# Telling traps from doping by the lag of the charge

A capacitor of metal, 50 nm of oxide and n-type silicon carbide is biased so that the semiconductor's bands are flat. A slow alternating signal gives a capacitance $C$ equal to 0.85 of the oxide capacitance $C_{ox}$. Two explanations fit: a donor density $N$ of $2.87\times10^{16}\ \mathrm{cm^{-3}}$, or only $10^{16}\ \mathrm{cm^{-3}}$ helped by electron traps at the oxide interface. Free electrons follow the signal at once, but traps need time to fill and empty. Which frequency should we choose to decide between them?

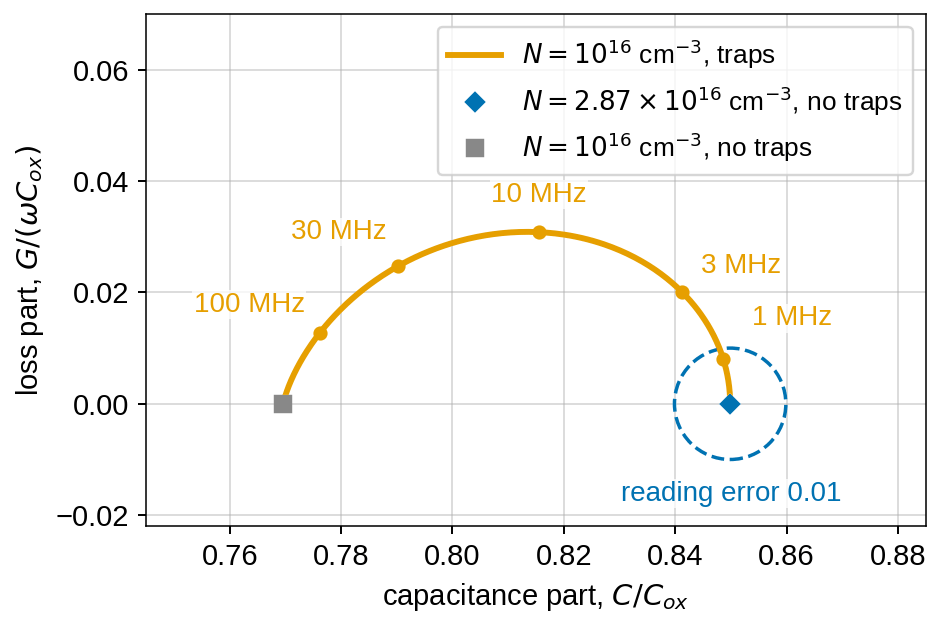

The figure shows the calculated response at flatband. The horizontal axis gives the part of the charge in step with the voltage. The vertical axis gives the lagging part, measured as a conductance $G$ divided by the angular frequency $\omega$. Extra doping keeps the result at the blue diamond at every frequency marked. Traps move it along the orange arc.

Take 0.01 as the reading error, drawn as the dashed circle. Find the 1 MHz point: a measurement there cannot decide. Now go to 3 MHz and compare the point with the diamond, first sideways, then upwards. Sideways it has moved by about 0.009, still less than the error. Its height settles the matter.

The arc leaves the diamond almost vertically for a simple reason. Traps with response time $\tau$ keep a fraction $1/(1+\omega^2\tau^2)$ of their slow-signal charge in step, and a fraction $\omega\tau/(1+\omega^2\tau^2)$ lags. While $\omega\tau$ is small, the first falls only by about $(\omega\tau)^2$, but the second grows as $\omega\tau$. The arc adds up traps with different $\tau$, each obeying this rule. **A slow process shows itself in the loss before it shows itself in the capacitance.**

So the plan is to record both parts at 3 MHz, then at 10 MHz, after correcting for the resistance of the leads and the semiconductor, which also causes loss. The trap speed assumed here is a rough value. Faster traps would slide the frequency marks back towards the diamond, so if no loss appears at 3 MHz, go higher before blaming the doping.